# The $\alpha^3$ energy of a light atom and the Araki–Sucher term

## Premises and conventions

I set $\hbar=c=m=1$, with $m$ the electron mass, and $e^2=4\pi\alpha$. The bohr is then $1/\alpha$ and the hartree is $\alpha^2$; I convert to atomic units in Step 6. Potentials are transformed as $V(\mathbf q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}V(\mathbf r)$, and $\delta(\mathbf r)$ is the three-dimensional delta function.

**P1.** The nucleus is a fixed, spinless point charge with $Z\alpha\ll1$. The unperturbed state is a bound eigenstate, of energy $E$, of

$$H=\sum_i\Big(\frac{p_i^2}{2}-\frac{Z\alpha}{r_i}\Big)+\sum_{i<j}\frac{\alpha}{r_{ij}} .$$

Angle brackets denote mean values in this state. For an excited state I keep the real part of the shift.

**P2.** The state has total orbital angular momentum $L=0$. Spin–orbit and tensor spin–spin operators have spatial rank 1 and 2, so their means vanish.

**P3.** The wave function is antisymmetric and thereby supplies the exchange amplitudes, so I compute direct ones. Two electrons at the same point form a spin singlet, which gives $\boldsymbol\sigma_i\cdot\boldsymbol\sigma_j\,\delta(\mathbf r_{ij})=-3\,\delta(\mathbf r_{ij})$.

**P4.** The energy of order $\alpha^4$ is the mean of the Breit–Pauli Hamiltonian and is counted separately. I want the order $\alpha^5$, logarithms included, which is $\alpha^3$ hartree. I count $Z$ as of order one. Atomic momenta are then of order $\alpha$ and $\langle\delta(\mathbf r)\rangle$ is of order $\alpha^3$, so I need potentials whose transform is $\alpha^2$ times a constant or a logarithm.

**P5.** I use the expansion by regions. The photon momentum $k$ is cut at $\varepsilon$ and $\Lambda$, with

$$\alpha^2\ll\varepsilon\ll\alpha\ll\Lambda\ll1 ,$$

and in each region I expand in the ratios of these scales. Powers of the cuts cancel between neighbouring regions and are dropped; the cancellation of their logarithms I show explicitly.

**P6.** I take as known the renormalised one-loop results of free-electron QED. For momentum transfer $q\ll1$ and an infrared photon mass $\lambda$, the Dirac and Pauli form factors are

$$F_1=1-\frac{\alpha q^2}{3\pi}\Big(\ln\frac1\lambda-\frac38\Big),\qquad F_2=\frac{\alpha}{2\pi},$$

and vacuum polarisation multiplies a Coulomb line by $1+\alpha q^2/15\pi$.

For $k<\Lambda$ I use the Coulomb gauge. Each electron couples to transverse photons through $e\,\mathbf p_i\cdot\mathbf A+\tfrac12e\,\boldsymbol\sigma_i\cdot\mathbf B+\tfrac12e^2A^2$. A photon line carries $\int d^3k/[(2\pi)^3\,2k]$ and the projector $\delta_\perp^{ab}(\mathbf k)=\delta^{ab}-k^ak^b/k^2$.

## Step 1. Photons below $\varepsilon$

For $k<\varepsilon$ the wavelength far exceeds the size of the atom. I replace $e^{i\mathbf k\cdot\mathbf r_i}$ by 1 and drop the spin coupling, which is proportional to $k$. The photon then couples to the total momentum $\mathbf p=\sum_i\mathbf p_i$. The angular average of the projector is $\tfrac23\delta^{ab}$, and second-order perturbation theory gives

$$E_L=\frac{2\alpha}{3\pi}\int_0^\varepsilon k\,dk\,\Big\langle\mathbf p\cdot\frac1{E-H-k}\,\mathbf p\Big\rangle .$$

With $k/(E-H-k)=-1+(H-E)/(H-E+k)$ and $\varepsilon\gg\alpha^2$, this becomes

$$E_L=-\frac{2\alpha\varepsilon}{3\pi}\langle p^2\rangle+\frac{2\alpha}{3\pi}\Big\langle\mathbf p\cdot(H-E)\ln\frac{\varepsilon}{|H-E|}\,\mathbf p\Big\rangle .$$

In the first term the parts $p_i^2$ renormalise the mass and the parts $\mathbf p_i\cdot\mathbf p_j$ belong to the Breit interaction, so I remove it. For the second I need a sum rule. The total momentum commutes with the electron repulsion, and $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, so

$$\langle\mathbf p\cdot(H-E)\,\mathbf p\rangle=\tfrac12\big\langle[p^a,[H,p^a]]\big\rangle=2\pi Z\alpha\Big\langle\sum_i\delta(\mathbf r_i)\Big\rangle .$$

I define the Bethe logarithm by

$$\ln k_0=\frac{\big\langle\mathbf p\cdot(H-E)\ln\big(2|H-E|/\alpha^2\big)\,\mathbf p\big\rangle}{\langle\mathbf p\cdot(H-E)\,\mathbf p\rangle}. \tag{1}$$

In atomic units the argument of the logarithm is $2|H-E|$, so $k_0$ is measured in rydbergs. The low-energy part is then

$$E_L=\frac{4Z\alpha^2}{3}\Big[\ln\frac{2\varepsilon}{\alpha^2}-\ln k_0\Big]\Big\langle\sum_i\delta(\mathbf r_i)\Big\rangle . \tag{2}$$

## Step 2. Form factors and vacuum polarisation

A photon with $k>\varepsilon$ has an energy far above the binding energy. If it is emitted and absorbed by the same electron, its effect is therefore contained in the free form factors, once I have traded $\lambda$ for $\varepsilon$.

The soft-photon part of $F_1$ is proportional to the squared soft current $[q^2-(\mathbf k\cdot\mathbf q)^2/\omega^2]/\omega^2$, integrated with $d^3k/\omega$, where $\omega=\sqrt{k^2+\lambda^2}$. After the angular average, the integral up to some $k_1$ with $\lambda,\varepsilon\ll k_1\ll1$ is proportional to

$$\int_0^{k_1}\frac{k^2dk}{\omega^3}\Big(1-\frac{k^2}{3\omega^2}\Big)=\Big(\ln\frac{2k_1}\lambda-1\Big)-\frac13\Big(\ln\frac{2k_1}\lambda-\frac43\Big)=\frac23\Big(\ln\frac{2k_1}\lambda-\frac56\Big).$$

For a massless photon cut off below $\varepsilon$, the same integral is $\tfrac23\ln(k_1/\varepsilon)$. Equating the two gives the replacement $\ln(1/\lambda)\to\ln(1/2\varepsilon)+\tfrac56$.

Since $-q^2$ corresponds to $\nabla^2$, $F_1$ adds $(\alpha/3\pi)[\ln(1/2\varepsilon)+\tfrac56-\tfrac38]\nabla^2V$ to a Coulomb potential energy $V$. The Darwin term of an electron with an anomalous moment is $\tfrac18(1+2F_2)\nabla^2V$. Its correction $(\alpha/8\pi)\nabla^2V$ cancels the $-\tfrac38$. The corrections per electron vertex and per Coulomb line are thus

$$\delta V_{\rm vertex}=\frac{\alpha}{3\pi}\Big[\ln\frac1{2\varepsilon}+\frac56\Big]\nabla^2V,\qquad\delta V_{\rm line}=-\frac{\alpha}{15\pi}\nabla^2V .$$

The electron–nucleus attraction has one electron vertex and one line, and $\nabla^2V=4\pi Z\alpha\,\delta(\mathbf r_i)$. I add Eq. (2) and use $\tfrac56-\tfrac15=\tfrac{19}{30}$. The cut $\varepsilon$ cancels:

$$E_{\rm nuc}=\frac{4Z\alpha^2}{3}\Big[\frac{19}{30}-2\ln\alpha-\ln k_0\Big]\Big\langle\sum_i\delta(\mathbf r_i)\Big\rangle . \tag{3}$$

The repulsion of a pair, which I label 1 and 2, has two vertices and one line, and $\nabla^2V=-4\pi\alpha\,\delta(\mathbf r_{12})$. In addition, the Breit spin contact term $-\tfrac23\pi\alpha\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\,\delta(\mathbf r_{12})$ is multiplied by $(1+F_2)^2=1+\alpha/\pi+\dots$. In momentum space these corrections add up to

$$V_F=\alpha^2\Big[\frac83\ln2\varepsilon-\frac{20}9+\frac4{15}-\frac23\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\Big]. \tag{4}$$

## Step 3. Retardation of one transverse photon

The exchange of a photon with $k>\varepsilon$ between different electrons contributes

$$e^2\sum_{i\ne j}\int_{k>\varepsilon}\frac{d^3k}{(2\pi)^3\,2k}\,\delta_\perp^{ab}\Big\langle p_i^ae^{i\mathbf k\cdot\mathbf r_i}\,\frac1{E-H-k}\,p_j^be^{-i\mathbf k\cdot\mathbf r_j}\Big\rangle ,$$

together with similar terms containing the spin coupling. I expand the resolvent as $-1/k+(H-E)/k^2-\dots$. The first term gives the Breit interaction, of order $\alpha^4$. At $k\sim\alpha$ each further term costs a factor $\alpha$, so I need the second.

Let $X=p_1^ae^{i\mathbf k\cdot\mathbf r_1}$ and $Y=p_2^be^{-i\mathbf k\cdot\mathbf r_2}$. After $\mathbf k\to-\mathbf k$ in one of them, the two orderings of the pair combine into

$$\langle X(H-E)Y+Y(H-E)X\rangle=\big\langle[X,[H,Y]]\big\rangle .$$

The part of $[H,Y]$ that involves electron 1 comes from $\alpha/r_{12}$; the rest commutes with $X$. With $\mathbf r=\mathbf r_1-\mathbf r_2$,

$$[X,[H,Y]]=-e^{i\mathbf k\cdot\mathbf r}\,\partial_a\partial_b\frac\alpha r .$$

No third electron appears. A spin coupling contains no momentum operator and commutes with the potential, so the double commutators containing it vanish.

The transform of the right side is $4\pi\alpha\,(q-k)^a(q-k)^b/|\mathbf q-\mathbf k|^2$. The projector reduces its numerator to $q^2\sin^2\theta$, where $\theta$ is the angle between $\mathbf k$ and $\mathbf q$. With $x=k/q$,

$$V_R=4\alpha^2\int_{\varepsilon/q}^\infty\frac{dx}x\,g(x),\qquad g(x)=\frac12\int_0^\pi\frac{\sin^3\theta\,d\theta}{1+x^2-2x\cos\theta}.$$

For $x<1$ I insert $(1+x^2-2x\cos\theta)^{-1}=\sum_{l\ge0}x^l\sin[(l+1)\theta]/\sin\theta$. The odd powers integrate to zero, and

$$g(x)=\sum_{n\ge0}c_nx^{2n},\qquad c_n=\frac{-2}{(2n-1)(2n+1)(2n+3)} .$$

The identity $g(1/x)=x^2g(x)$ maps the range $x>1$ onto $x<1$. It also shows that the integral converges at large $k$, so no upper cut is needed. Since $c_0=\tfrac23$, termwise integration gives

$$\int_{\varepsilon/q}^\infty\frac{dx}x\,g=\frac23\ln\frac q\varepsilon+\frac13+\sum_{n\ge1}c_n\Big(\frac1{2n}+\frac1{2n+2}\Big).$$

The summand equals $-\tfrac13\big[\tfrac4{(2n-1)(2n+3)}-\tfrac1{n(n+1)}\big]$, and the sum telescopes to $-\tfrac13(\tfrac43-1)=-\tfrac19$. Hence

$$V_R=\alpha^2\Big[\frac83\ln\frac q\varepsilon+\frac89\Big]. \tag{5}$$

## Step 4. Two transverse photons below $\Lambda$

The vertex $\tfrac12e^2A^2$ on one electron creates two photons, of momenta $\mathbf k$ and $\mathbf k'=\mathbf q-\mathbf k$, and the same vertex on the other electron absorbs them. Replacing such a vertex by two one-photon vertices costs a squared momentum divided by a photon energy, which is a factor $\alpha$. Those graphs therefore lie beyond the order I keep.

The energy denominator is $-(k+k')$. There are two time orderings and two ways to pair the photons. The polarisation sum is $\delta_\perp^{ab}(\mathbf k)\,\delta_\perp^{ab}(\mathbf k')=2-\sin^2\chi$, with $\chi$ the angle between the photons. Thus

$$V_T=-\frac{e^4}4\int_{k<\Lambda}\frac{d^3k}{(2\pi)^3}\,\frac{2-\sin^2\chi}{kk'(k+k')} .$$

I introduce $\xi=(k+k')/q$ and $\eta=(k-k')/q$. The volume element and the law of cosines give

$$d^3k=\pi q\,kk'\,d\xi\,d\eta,\qquad\sin^2\chi=\frac{4(\xi^2-1)(1-\eta^2)}{(\xi^2-\eta^2)^2} .$$

For $\Lambda\gg q$ the upper limit is $\xi=2\Lambda/q$, and

$$V_T=-\frac{\alpha^2}2\int_{-1}^1d\eta\int_1^{2\Lambda/q}\frac{d\xi}\xi\,(2-\sin^2\chi)=-2\alpha^2\ln\frac{2\Lambda}q+\frac{\alpha^2}2J .$$

The integral $J$ of the $\sin^2\chi$ term converges, so I extend it to infinite $\xi$. I do the $\xi$ integral by partial fractions and then expand in $\eta^2$:

$$J=2\int_{-1}^1d\eta\,(1-\eta^2)\,\frac{-\ln(1-\eta^2)-\eta^2}{\eta^4}=4\sum_{n\ge0}\frac1{n+2}\Big(\frac1{2n+1}-\frac1{2n+3}\Big).$$

Partial fractions reduce the two sums to the alternating harmonic series. They equal $\tfrac23(\ln2+\tfrac12)$ and $2(\ln2-\tfrac12)$, so $J=\tfrac{16}3(1-\ln2)$ and

$$V_T=\alpha^2\Big[2\ln\frac q{2\Lambda}+\frac83(1-\ln2)\Big]. \tag{6}$$

## Step 5. Two photons above $\Lambda$

For $k>\Lambda$ I set the atomic momenta to zero and treat the electrons relativistically. The amplitude is then independent of $q$, so it is a contact potential.

Let $\ell=(\omega,\mathbf k)$ be the loop momentum, $v=(1,\mathbf 0)$ the electron four-momentum and $u$ a rest spinor with $\bar uu=1$. I use the metric $(+,-,-,-)$ and $\epsilon^{0123}=-1$. Each electron line carries the forward Compton tensor

$$T^{\mu\nu}(\ell)=\bar u\Big[\gamma^\mu\frac{\gamma\cdot(v+\ell)+1}{\ell^2+2\omega}\gamma^\nu+\gamma^\nu\frac{\gamma\cdot(v-\ell)+1}{\ell^2-2\omega}\gamma^\mu\Big]u .$$

The Dirac equation and the reduction formula for three gamma matrices give, with $D=\ell^4-4\omega^2$ and $S^\sigma=(0,\boldsymbol\sigma)$,

$$T^{\mu\nu}=\frac4D\big[\ell^2v^\mu v^\nu-\omega(v^\mu\ell^\nu+v^\nu\ell^\mu)+\omega^2g^{\mu\nu}\big]+\frac{2i\ell^2}D\,\epsilon^{\mu\nu\rho\sigma}\ell_\rho S_\sigma .$$

This tensor obeys $\ell_\mu T^{\mu\nu}=0$. The sum of box and crossed box is therefore gauge independent at each $\ell$, and I may use the Feynman gauge with the same cut on $k$. The product of two tensors counts each graph twice, so

$$V_{\rm box}=\frac{ie^4}2\int_{k>\Lambda}\frac{d^4\ell}{(2\pi)^4}\,\frac{T_1^{\mu\nu}(\ell)\,T_{2\,\mu\nu}(-\ell)}{\ell^4}.$$

Contracting the indices and averaging over the direction of $\mathbf k$ turns the numerator into

$$\frac{16(\ell^4+2\omega^4)}{D^2}+\frac{8\ell^4(\ell^2+k^2/3)}{D^2}\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2 .$$

For $k>0$ the poles at positive $\omega$ lie below the real axis and those at negative $\omega$ above it, so I rotate to $\omega=iy$. Then $\ell^2=-Q^2$ with $Q^2=y^2+k^2$, and $D=Q^4+4y^2$. Using $16y^4/(Q^4D^2)=1/Q^4-1/D-4y^2/D^2$, I obtain

$$V_{\rm box}=-\frac{2\alpha^2}\pi\int_\Lambda^\infty k^2dk\int_{-\infty}^\infty dy\,\Big[\frac{16-8y^2}{D^2}+\frac2{Q^4}-\frac2D-\frac{8(y^2+2k^2/3)}{D^2}\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\Big].$$

With $W=\sqrt{1+k^2}$ the denominator factorises as $D=[y^2+(W+1)^2][y^2+(W-1)^2]$, and residues give

$$\int\frac{dy}{Q^4}=\frac\pi{2k^3},\qquad\int\frac{dy}D=\frac\pi{2k^2W},$$

$$\int\frac{y^2dy}{D^2}=\frac\pi{16k^2W^3},\qquad\int\frac{dy}{D^2}=\frac{\pi(4+5k^2)}{16k^6W^3}.$$

What remains is

$$V_{\rm box}=\alpha^2\int_\Lambda^\infty dk\,\Big[-\frac{2(4+5k^2)}{k^4W^3}-\frac2k+\frac2W+\frac1{W^3}+\frac{8+13k^2}{3k^2W^3}\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\Big].$$

The bracket has the antiderivative

$$-\frac{2(2k^4+k^2-4)}{3k^3W}+2\ln\frac{k+W}k+\frac kW-\frac{8+3k^2}{3kW}\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2 ,$$

so for small $\Lambda$

$$V_{\rm box}=\alpha^2\Big[-\frac8{3\Lambda^3}+\frac2\Lambda+2\ln2\Lambda-\frac13+\Big(\frac8{3\Lambda}-1\Big)\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\Big].$$

From this I must subtract what the Coulomb and Breit–Pauli potentials already produce in second order. For electrons initially at rest, their sum averaged over angles is $U=4\pi\alpha/k^2-\pi\alpha-\tfrac23\pi\alpha\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$. The kinetic energy of the intermediate pair is $k^2-k^4/4$. To first order in the relativistic terms,

$$-\int_{k>\Lambda}\frac{d^3k}{(2\pi)^3}\frac{U^2}{k^2-k^4/4}=\alpha^2\Big[-\frac8{3\Lambda^3}+\frac2\Lambda+\frac8{3\Lambda}\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\Big].$$

These are the three power terms of $V_{\rm box}$. The subtraction leaves

$$V_H=\alpha^2\Big[2\ln2\Lambda-\frac13-\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\Big]. \tag{7}$$

## Step 6. The sum and its form in position space

I add Eqs. (4)–(7). The cut $\varepsilon$ cancels between (4) and (5), the cut $\Lambda$ between (6) and (7), and the remaining $\ln2$ between (4) and (6). The spin-independent constants sum to $-\tfrac{20}9+\tfrac4{15}+\tfrac89+\tfrac83-\tfrac13=\tfrac{19}{15}$, so

$$V_{\rm pair}=\alpha^2\Big[\frac{14}3\ln q+\frac{19}{15}-\frac53\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\Big]\;\to\;\alpha^2\Big[\frac{14}3\ln q+\frac{94}{15}\Big].$$

The last form follows from P3, because the spin term is a contact term.

I now pass to atomic units. A contact term $\alpha^2\delta(\mathbf r)$ becomes $\alpha^3\delta(\mathbf r)$ hartree, and $\ln q$ becomes $\ln\alpha+\ln q$ with $q$ in inverse bohr. To transform $\ln q$ I define, with $r$ in bohr and $\gamma_E$ Euler's constant, the distribution

$$\mathcal P\Big(\frac1{r^3}\Big)=\lim_{r_0\to0}\Big[\frac{\Theta(r-r_0)}{r^3}+4\pi\,\delta(\mathbf r)\,(\gamma_E+\ln r_0)\Big], \tag{8}$$

where $\Theta$ is the unit step. The transform of the first term is

$$4\pi\int_{r_0}^\infty\frac{\sin qr}{qr^2}\,dr=4\pi\Big[\frac{\sin qr_0}{qr_0}-\mathrm{Ci}(qr_0)\Big]\;\to\;4\pi\,[1-\gamma_E-\ln qr_0].$$

The second term of Eq. (8) removes $\gamma_E$ and $\ln r_0$, so $\mathcal P(1/r^3)$ has the transform $4\pi(1-\ln q)$. Consequently $\ln q$ is the transform of $\delta(\mathbf r)-\mathcal P(1/r^3)/4\pi$. The contact constant becomes $\tfrac{94}{15}+\tfrac{14}3=\tfrac{164}{15}$, and $\mathcal P$ acquires the coefficient $-\tfrac{14}3\cdot\tfrac1{4\pi}=-\tfrac7{6\pi}$.

Summing over pairs and adding Eq. (3), I arrive at the shift in hartree, valid under P1–P6:

$$\boxed{\begin{aligned}E^{(3)}=\alpha^3\Big\{&\frac{4Z}3\Big[\frac{19}{30}-2\ln\alpha-\ln k_0\Big]\Big\langle\sum_i\delta(\mathbf r_i)\Big\rangle\\&+\Big[\frac{164}{15}+\frac{14}3\ln\alpha\Big]\Big\langle\sum_{i<j}\delta(\mathbf r_{ij})\Big\rangle-\frac7{6\pi}\Big\langle\sum_{i<j}\mathcal P\Big(\frac1{r_{ij}^3}\Big)\Big\rangle\Big\}\end{aligned}} \tag{9}$$

The last term is the Araki–Sucher term. By Eqs. (5) and (6), $4/7$ of its coefficient comes from the retardation of one transverse photon and $3/7$ from the exchange of two.

## Illustration: the ionization energy of Li⁺

The ionization energy is $I=E(\mathrm{Li}^{2+})-E(\mathrm{Li}^+)$, with $Z=3$, and I use atomic units throughout. For Li²⁺ in its 1s state the pair terms are absent, and $\langle\delta(\mathbf r)\rangle=Z^3/\pi$, which is 8.594.

**Bethe logarithm.** Equation (1) averages the logarithm of the excitation energy with weights proportional to the oscillator strength times the squared excitation energy. For a hydrogenic 1s state the excitation energies are $Z^2(1-1/n^2)$ rydberg for the bound levels and $Z^2(1+1/\nu^2)$ rydberg, $0<\nu<\infty$, for the continuum. The hydrogenic oscillator strengths give the normalised weights

$$w_n=\frac{16n}{(n^2-1)^2}\Big(\frac{n-1}{n+1}\Big)^{2n},\qquad w(\nu)=\frac{16\nu\,e^{-4\nu\arctan(1/\nu)}}{(1+\nu^2)^2(1-e^{-2\pi\nu})},$$

and therefore

$$\ln k_0=2\ln Z+\sum_{n\ge2}w_n\ln\Big(1-\frac1{n^2}\Big)+\int_0^\infty w(\nu)\ln\Big(1+\frac1{\nu^2}\Big)d\nu .$$

The sum and the integral together give 2.9841, so $\ln k_0$ is 5.1814 for Li²⁺. For two non-interacting 1s electrons both numerator and denominator of Eq. (1) double, and $\ln k_0$ is unchanged. As a model assumption I adopt this value for Li⁺.

**Model wave function.** With $s=r_1+r_2$, $t=r_1-r_2$ and $r=r_{12}$, I describe the singlet ground state of Li⁺ by

$$\psi=e^{-\zeta s}\cosh(\kappa t)\,f(r),\qquad f(r)=1+\tfrac12re^{-\mu r}.$$

The assumed parameters, in inverse bohr, are $\zeta$ = 2.85, $\kappa$ = 0.45 and $\mu$ = 0.3. The volume element is $\pi^2(s^2-t^2)\,r\,ds\,dt\,dr$ on $|t|\le r\le s$. The density of the interelectronic vector is thus

$$\rho(r)=\frac\pi{4Nr}\int_r^\infty ds\int_{-r}^rdt\,(s^2-t^2)\,\psi^2 ,$$

with the norm $N$ fixed by $4\pi\int_0^\infty r^2\rho\,dr=1$. Setting $r_{12}=0$ or $r_1=0$ in $\psi$ gives the contact values

$$\langle\delta(\mathbf r_{12})\rangle=\rho(0)=\frac\pi{8\zeta^3N},\qquad\Big\langle\sum_i\delta(\mathbf r_i)\Big\rangle=\frac{8\pi}N\int_0^\infty r^2e^{-2\zeta r}\cosh^2(\kappa r)\,f^2\,dr .$$

Because $\int_{r_0}^\infty e^{-r}dr/r\to-\gamma_E-\ln r_0$, the limit in Eq. (8) becomes a convergent integral:

$$\Big\langle\mathcal P\Big(\frac1{r_{12}^3}\Big)\Big\rangle=4\pi\int_0^\infty\frac{\rho(r)-\rho(0)\,e^{-r}}r\,dr .$$

Quadrature gives 13.68 for $\langle\sum_i\delta(\mathbf r_i)\rangle$, 0.526 for $\langle\delta(\mathbf r_{12})\rangle$ and 0.392 for $\langle\mathcal P(1/r_{12}^3)\rangle$. The mean of $H$ is −7.276 hartree, so the nonrelativistic ionization energy of the model is 75.5 eV.

How does a finite Araki–Sucher mean arise when the mean of $1/r_{12}^3$ itself diverges? I plot the means of the two terms of Eq. (8), $\langle\Theta(r-r_0)/r^3\rangle$ and the contact term $4\pi\rho(0)(\gamma_E+\ln r_0)$, and their sum against the cut radius $r_0$, for the Li⁺ model with $\zeta$, $\kappa$ and $\mu$ fixed as above. As $r_0$ shrinks, the two terms grow logarithmically with opposite signs, while their sum settles at the much smaller value $\langle\mathcal P(1/r_{12}^3)\rangle$ = 0.392.

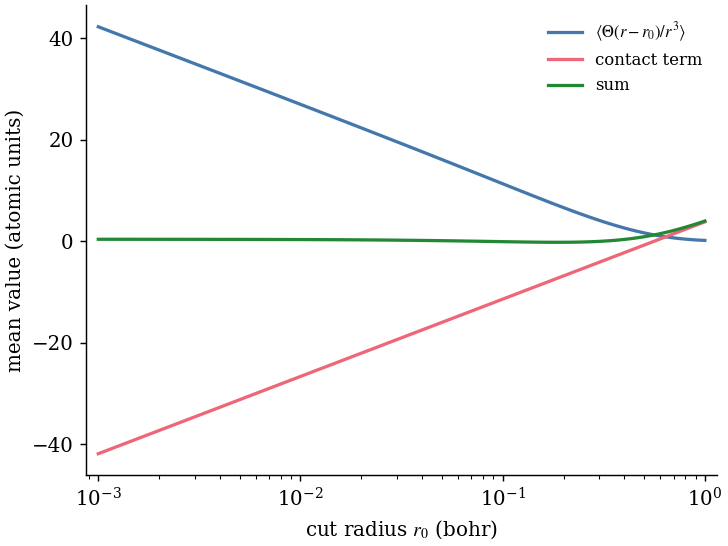

**Result.** Equation (9) gives the following contributions, in meV.

| Term | Li⁺ (model) | Li²⁺ | Change of $I$ |
|---|---|---|---|
| Electron–nucleus | 3.0623 | 1.9239 | -1.1384 |
| Electron–electron contact | -0.0669 | 0 | 0.0669 |
| Araki–Sucher | -0.0015 | 0 | 0.0015 |
| Total | 2.9939 | 1.9239 | -1.0700 |

The electron–nucleus term dominates, and the two pair terms together act against it. In this model the $\alpha^3$ Hamiltonian lowers the ionization energy of Li⁺ by 1.07 meV, or 8.63 cm⁻¹.